TWO LIMITS OF DISSOCIATIVE DIFFUSION

STUDENT: Copper sits in germanium either between lattice sites or on one. If the substitutional copper does not move, what can an effective diffusion coefficient for it mean?

LECTURER: It measures how fast a concentration profile spreads, and a profile can spread by exchange with something mobile. Take a model with the reaction

Mᵢ + V ⇌ Mₛ.

Mᵢ is interstitial metal, V a vacancy and Mₛ substitutional metal. M stands for copper and the host for a germanium crystal without dislocations. That copper moves by this reaction is a premise of the model.

STUDENT: And the notation?

LECTURER: Cᵢ, Cᵥ and Cₛ are numbers per volume. Dᵢ and Dᵥ are the diffusion coefficients of free interstitials and free vacancies, and Mₛ is immobile. A degree mark, as in Cᵢ°, denotes the equilibrium value at the anneal temperature, in contact with the outer metal source and with a surface that creates and absorbs vacancies. The claim has two parts.

Limit A, vacancies held at equilibrium:
D_A = Dᵢ Cᵢ° / (Cᵢ° + Cₛ°)

Limit B, interstitial metal saturated, vacancies supplied by the surface:
D_B = Dᵥ Cᵥ° / (Cᵥ° + Cₛ°)

STUDENT: I want to see both limits twice, by methods that don't lean on each other.

LECTURER: The first route uses concentration fields and balance equations. The second follows a single object on its random walk.

FIRST ROUTE: BALANCE EQUATIONS

LECTURER: Let r be the net number of Mₛ formed per volume and time. By mass action,

r = k₊ Cᵢ Cᵥ − k₋ Cₛ.

With diffusion along x,

∂Cᵢ/∂t = Dᵢ ∂²Cᵢ/∂x² − r
∂Cᵥ/∂t = Dᵥ ∂²Cᵥ/∂x² − r + g
∂Cₛ/∂t = r.

Here g is the net rate at which internal sources, such as dislocations, create vacancies. In our crystal g = 0.

STUDENT: Why does r enter the vacancy equation with the same sign as the interstitial one?

LECTURER: Each forward reaction consumes one of each. That also tells us which sums to form. Add the third equation to the first, then to the second:

∂(Cᵢ + Cₛ)/∂t = Dᵢ ∂²Cᵢ/∂x²   (metal balance)
∂(Cᵥ + Cₛ)/∂t = Dᵥ ∂²Cᵥ/∂x² + g   (vacancy balance)

The reaction has dropped out of both. The second sum counts vacancies, whether empty or filled by a metal atom.

STUDENT: Two equations for three unknowns. What closes them?

LECTURER: Local equilibrium. Let k₊ and k₋ grow at a fixed ratio while the profiles change at a finite pace. Then k₊CᵢCᵥ = k₋Cₛ at each point. The same relation holds for the equilibrium values, and dividing one by the other gives

Cₛ/Cₛ° = (Cᵢ/Cᵢ°)(Cᵥ/Cᵥ°).

STUDENT: But if the forward and backward terms cancel, isn't r zero? How can Cₛ then change?

LECTURER: r is the difference of two large terms. It equals ∂Cₛ/∂t, which stays finite, so r/(k₋Cₛ) tends to zero as k₋ grows. The ratio of the two terms tends to one, while their difference need not vanish. That is why I removed r by addition before using local equilibrium.

STUDENT: Then do limit A.

LECTURER: Set Cᵥ = Cᵥ°. Local equilibrium becomes Cₛ = (Cₛ°/Cᵢ°) Cᵢ, so

Cᵢ + Cₛ = Cᵢ (Cᵢ° + Cₛ°)/Cᵢ°.

Put this into the metal balance and divide by the constant factor:

∂Cᵢ/∂t = [Dᵢ Cᵢ°/(Cᵢ° + Cₛ°)] ∂²Cᵢ/∂x².

The bracket is D_A. Since Cₛ is a constant times Cᵢ, it obeys the same equation, and so does the total metal concentration.

STUDENT: You never used the vacancy balance. Is it satisfied?

LECTURER: With Cᵥ constant in space and time it reads ∂Cₛ/∂t = g. It tells you how many vacancies must be supplied at each point. With internal sources, g does this. Without them, vacancies must flow in from the surface, and a nearly flat Cᵥ can carry that flow if the product DᵥCᵥ° is large enough. We will compare it with another product after the second route.

STUDENT: And limit B?

LECTURER: Set Cᵢ = Cᵢ° and g = 0. Local equilibrium becomes Cₛ = (Cₛ°/Cᵥ°) Cᵥ, so

Cᵥ + Cₛ = Cᵥ (Cᵥ° + Cₛ°)/Cᵥ°.

The vacancy balance gives

∂Cᵥ/∂t = [Dᵥ Cᵥ°/(Cᵥ° + Cₛ°)] ∂²Cᵥ/∂x².

The bracket is D_B, and Cₛ, being proportional to Cᵥ, obeys the same equation.

STUDENT: So for a surface kept at equilibrium, are both profiles of Cₛ plain complementary error functions?

LECTURER: In limit A, yes, for a half-space x > 0 that starts without metal:

Cₛ = Cₛ° erfc( x / (2√(D_A t)) ).

In limit B there is a background. Suppose the crystal starts with vacancies at Cᵥ° and no metal, and the interstitials then saturate before vacancies have moved appreciably. The sum Cᵥ + Cₛ is still Cᵥ°, since the reaction does not change it. Write φ for the common ratio Cᵥ/Cᵥ° = Cₛ/Cₛ°. Then φ(Cᵥ° + Cₛ°) = Cᵥ°, so the interior starts from

φ = f, with f = Cᵥ°/(Cᵥ° + Cₛ°).

The surface is at φ = 1. The diffusion equation with these two values gives

Cₛ = Cₛ° [ f + (1 − f) erfc( x / (2√(D_B t)) ) ].

STUDENT: The same f that multiplies Dᵥ in D_B?

LECTURER: Yes. It is the fraction of vacancies that stay empty when the interstitials are saturated. The second route will arrive at that fraction from the rates.

SECOND ROUTE: ONE WALKER WITH TWO STATES

STUDENT: No local equilibrium this time, please.

LECTURER: None. Follow one object that is either mobile, with diffusion coefficient D, or bound and at rest. Let it bind at rate α and be released at rate β, both positive and constant, with no memory of earlier events. If p(t) is the probability that it is mobile,

dp/dt = −αp + β(1 − p).

With p(0) = p₀ the solution is

p(t) = p∞ + (p₀ − p∞) e^(−(α+β)t),   p∞ = β/(α+β).

STUDENT: That is about the state. Where is the displacement?

LECTURER: Let τ be the total time spent mobile up to t. For a given history of binding and release, the displacement x along one axis is a sum of independent Gaussian steps with total variance 2Dτ. Averaging over histories,

⟨x²⟩ = 2D⟨τ⟩ = 2D ∫₀ᵗ p(t′) dt′
= 2D { p∞ t + (p₀ − p∞)[1 − e^(−(α+β)t)]/(α+β) }.

The second term in the braces stays bounded while the first grows with t. Hence

⟨x²⟩/(2t) → D β/(α+β).

STUDENT: A mean square is one number. Why should the whole distribution be that of ordinary diffusion?

LECTURER: Use its characteristic function. For a fixed history, the average of exp(iκx/√t) is exp(−Dκ²τ/t). By the ergodic theorem for a two-state Markov process, τ/t tends to p∞. The average over histories therefore tends to exp(−Dp∞κ²), which belongs to a Gaussian of variance 2Dp∞ for x/√t. So x spreads as in ordinary diffusion with

D_eff = D β/(α+β).

Independent walkers add, so their density spreads with this coefficient too.

STUDENT: Now where do the equilibrium concentrations come in?

LECTURER: Through the rates. At equilibrium, forward and backward reactions balance:

k₊ Cᵢ° Cᵥ° = k₋ Cₛ°.

For limit A, let the walker be a metal atom. It is mobile as Mᵢ, with D = Dᵢ. The vacancies around it have concentration Cᵥ°, so α = k₊Cᵥ°. Its release rate is β = k₋. The balance gives α = k₋Cₛ°/Cᵢ°, and

β/(α+β) = 1/(1 + Cₛ°/Cᵢ°) = Cᵢ°/(Cᵢ° + Cₛ°).

Multiplied by Dᵢ, that is D_A.

STUDENT: What changes for limit B?

LECTURER: The walker. In limit B the interstitials are a uniform background and the vacancies are in short supply, so follow a vacancy. It is mobile when empty, with D = Dᵥ, and at rest when a metal atom fills it. It is filled at rate α = k₊Cᵢ° and emptied at rate β = k₋. The balance gives α = k₋Cₛ°/Cᵥ°, and

β/(α+β) = 1/(1 + Cₛ°/Cᵥ°) = Cᵥ°/(Cᵥ° + Cₛ°).

Multiplied by Dᵥ, that is D_B.

STUDENT: Doesn't the vacancy cease to exist when it is filled?

LECTURER: As an empty site, yes. But when the metal atom leaves, an empty site is there again. Counting a filled vacancy as the same object keeps the number of objects unchanged by the reaction.

STUDENT: You have shown how vacancies spread. I asked about copper.

LECTURER: At times long compared with 1/(α+β), each vacancy is filled with probability α/(α+β) = Cₛ°/(Cᵥ° + Cₛ°). Each filled vacancy is one substitutional metal atom. So Cₛ is this constant fraction of the density of walkers, and it spreads with D_B.

STUDENT: Then is D_B the diffusion coefficient of an individual copper atom in limit B?

LECTURER: No. Suppose the crystal has reached equilibrium throughout, and you mark one metal atom. It meets vacancies at Cᵥ°, so the calculation for the metal walker applies and gives D_A, whatever the value of Dᵥ. D_B describes how the population of filled sites builds up. The atoms that fill those sites come from the interstitial background.

WHICH LIMIT APPLIES WITHOUT DISLOCATIONS?

STUDENT: In both routes you held one concentration fixed by decree. In a crystal with g = 0, what decides which one?

LECTURER: Keep both free and look at small departures from equilibrium. Write Cᵢ = Cᵢ°(1 + u) and Cᵥ = Cᵥ°(1 + w). To first order, local equilibrium gives Cₛ = Cₛ°(1 + u + w). Abbreviate

A = Cᵢ° + Cₛ°,  B = Cᵥ° + Cₛ°,  S = Cₛ°,
a = DᵢCᵢ°,  b = DᵥCᵥ°.

The two balances become

A ∂u/∂t + S ∂w/∂t = a ∂²u/∂x²
S ∂u/∂t + B ∂w/∂t = b ∂²w/∂x².

In a slab whose surfaces are held at equilibrium, u and w vanish there. Take both proportional to sin(qx) e^(−λq²t), with q fitted to the slab. Then

(a − λA) u = λS w,  (b − λB) w = λS u,

and multiplying the two gives

(a − λA)(b − λB) = λ²S².

STUDENT: So λ has the role of a diffusion coefficient, and there are two of them?

LECTURER: Yes, and the smaller one governs the late stage. With ε = b/a it is

λ = 2b / [ B + εA + √((B − εA)² + 4εS²) ].

Let ε → 0, which means DᵢCᵢ° far above DᵥCᵥ°. The square root tends to B, and λ → b/B = D_B. Let ε → ∞ instead at fixed a. Then λ → a/A = D_A.

STUDENT: And in between?

LECTURER: The square root is larger than |B − εA|, because 4εS² is positive. Replace it first by B − εA, then by εA − B. You find λ < b/B and λ < a/A. The slow mode lies below both limits, so the smaller of D_A and D_B is an upper bound.

STUDENT: Put numbers in.

LECTURER: These are assumed parameters of the model, not measured values for copper in germanium:

Dᵢ = 10⁻⁵ cm²/s
Dᵥ = 10⁻⁸ cm²/s
Cᵢ° = 2 × 10¹⁴ cm⁻³
Cᵥ° = 5 × 10¹³ cm⁻³
Cₛ° = 10¹⁶ cm⁻³

The two formulas give

D_A = 1.96 × 10⁻⁷ cm²/s
D_B = 4.98 × 10⁻¹¹ cm²/s.

For an anneal of 3600 s, the lengths 2√(Dt) are 531 µm and 8.46 µm.

STUDENT: Which of the two belongs to this crystal without dislocations?

LECTURER: The ratio a/b is 4000, so expect limit B. The quadratic equation confirms it near equilibrium: its smaller root lies below D_B by 0.025 %. In that slow mode, u/w = λS/(a − λA) = 2.5 × 10⁻⁴. The relative departure of the interstitials is that small fraction of the relative departure of the vacancies.

Where the lines for D_A and D_B cross, the slow-mode coefficient λ is only about half of either; away from the crossing it approaches the smaller one. The three are plotted against ε = b/a, with Dᵢ = 10⁻⁵ cm²/s and the equilibrium concentrations held at the values above, so that only Dᵥ varies. The vertical line marks our crystal at ε = 2.5 × 10⁻⁴, far on the side of limit B.

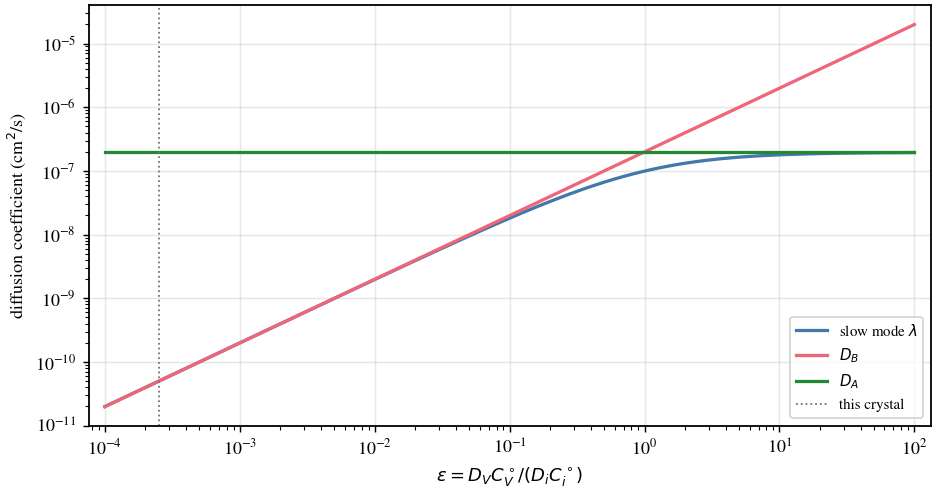

STUDENT: And "rapidly saturated"?

LECTURER: The larger root is 8.01 × 10⁻⁶ cm²/s. At equal q the fast mode decays 1.61 × 10⁵ times as fast as the slow one. What remains is the slow mode, in which the interstitials are close to equilibrium and the vacancies are still arriving.

STUDENT: What about the background in the limit B profile?

LECTURER: Here f = 0.00498. If the crystal starts with vacancies at Cᵥ°, the interior value of Cₛ after saturation is fCₛ° = 4.98 × 10¹³ cm⁻³. Further substitutional metal needs vacancies from the surface.

WHAT EACH ROUTE ASSUMES

STUDENT: Then let me separate the premises. What do the routes share?

LECTURER: Both use these:

1. Mᵢ, V and Mₛ are the species that matter, linked by the one reaction above. Mₛ does not move.
2. The temperature and the equilibrium concentrations are uniform and constant, and so are Dᵢ, Dᵥ, k₊ and k₋.
3. The species are dilute enough for mass action and for diffusion without interaction. No electric field drives them.
4. In limit A, Cᵥ is held at Cᵥ°. In limit B, Cᵢ is held at Cᵢ° and no vacancies are created or absorbed inside the crystal.

STUDENT: What belongs to the first route?

LECTURER: Local equilibrium at each point and each moment: the reaction must be fast compared with the change of the profile. In return, the route gives partial differential equations that hold while the profile develops, and you can add surface and initial conditions directly. The error-function profiles came from there.

STUDENT: And to the second?

LECTURER: Independent walkers and events without memory. A released metal atom, for example, must not be more likely to return to the vacancy it has just left than to fill another. The reaction rates may be finite, but the time must be long compared with 1/β, so that the bounded term in ⟨x²⟩ drops out and τ/t settles at p∞.

STUDENT: Isn't "long time" just local equilibrium under another name?

LECTURER: They meet in the same regime, but they enter differently. The first route imposes a relation between concentrations and then solves for transport. The second never imposes that relation: it finds the mobile fraction from the waiting times of one object. Both end with the same rule. Multiply the diffusion coefficient of the mobile form by the fraction of the conserved objects that are in that form. In limit A the conserved objects are metal atoms, and in limit B they are vacancies, empty or filled.

STUDENT: And the analysis with u and w?

LECTURER: It uses the premises of the first route except the fourth, with g = 0 and small departures from equilibrium. Within those premises, and at fixed equilibrium concentrations, the coefficient λ of the slow mode tends to D_B as DᵥCᵥ°/(DᵢCᵢ°) tends to zero, and to D_A as that ratio tends to infinity. For a crystal that starts without metal the departures are large, and there the saturation of the interstitials remains a premise of limit B.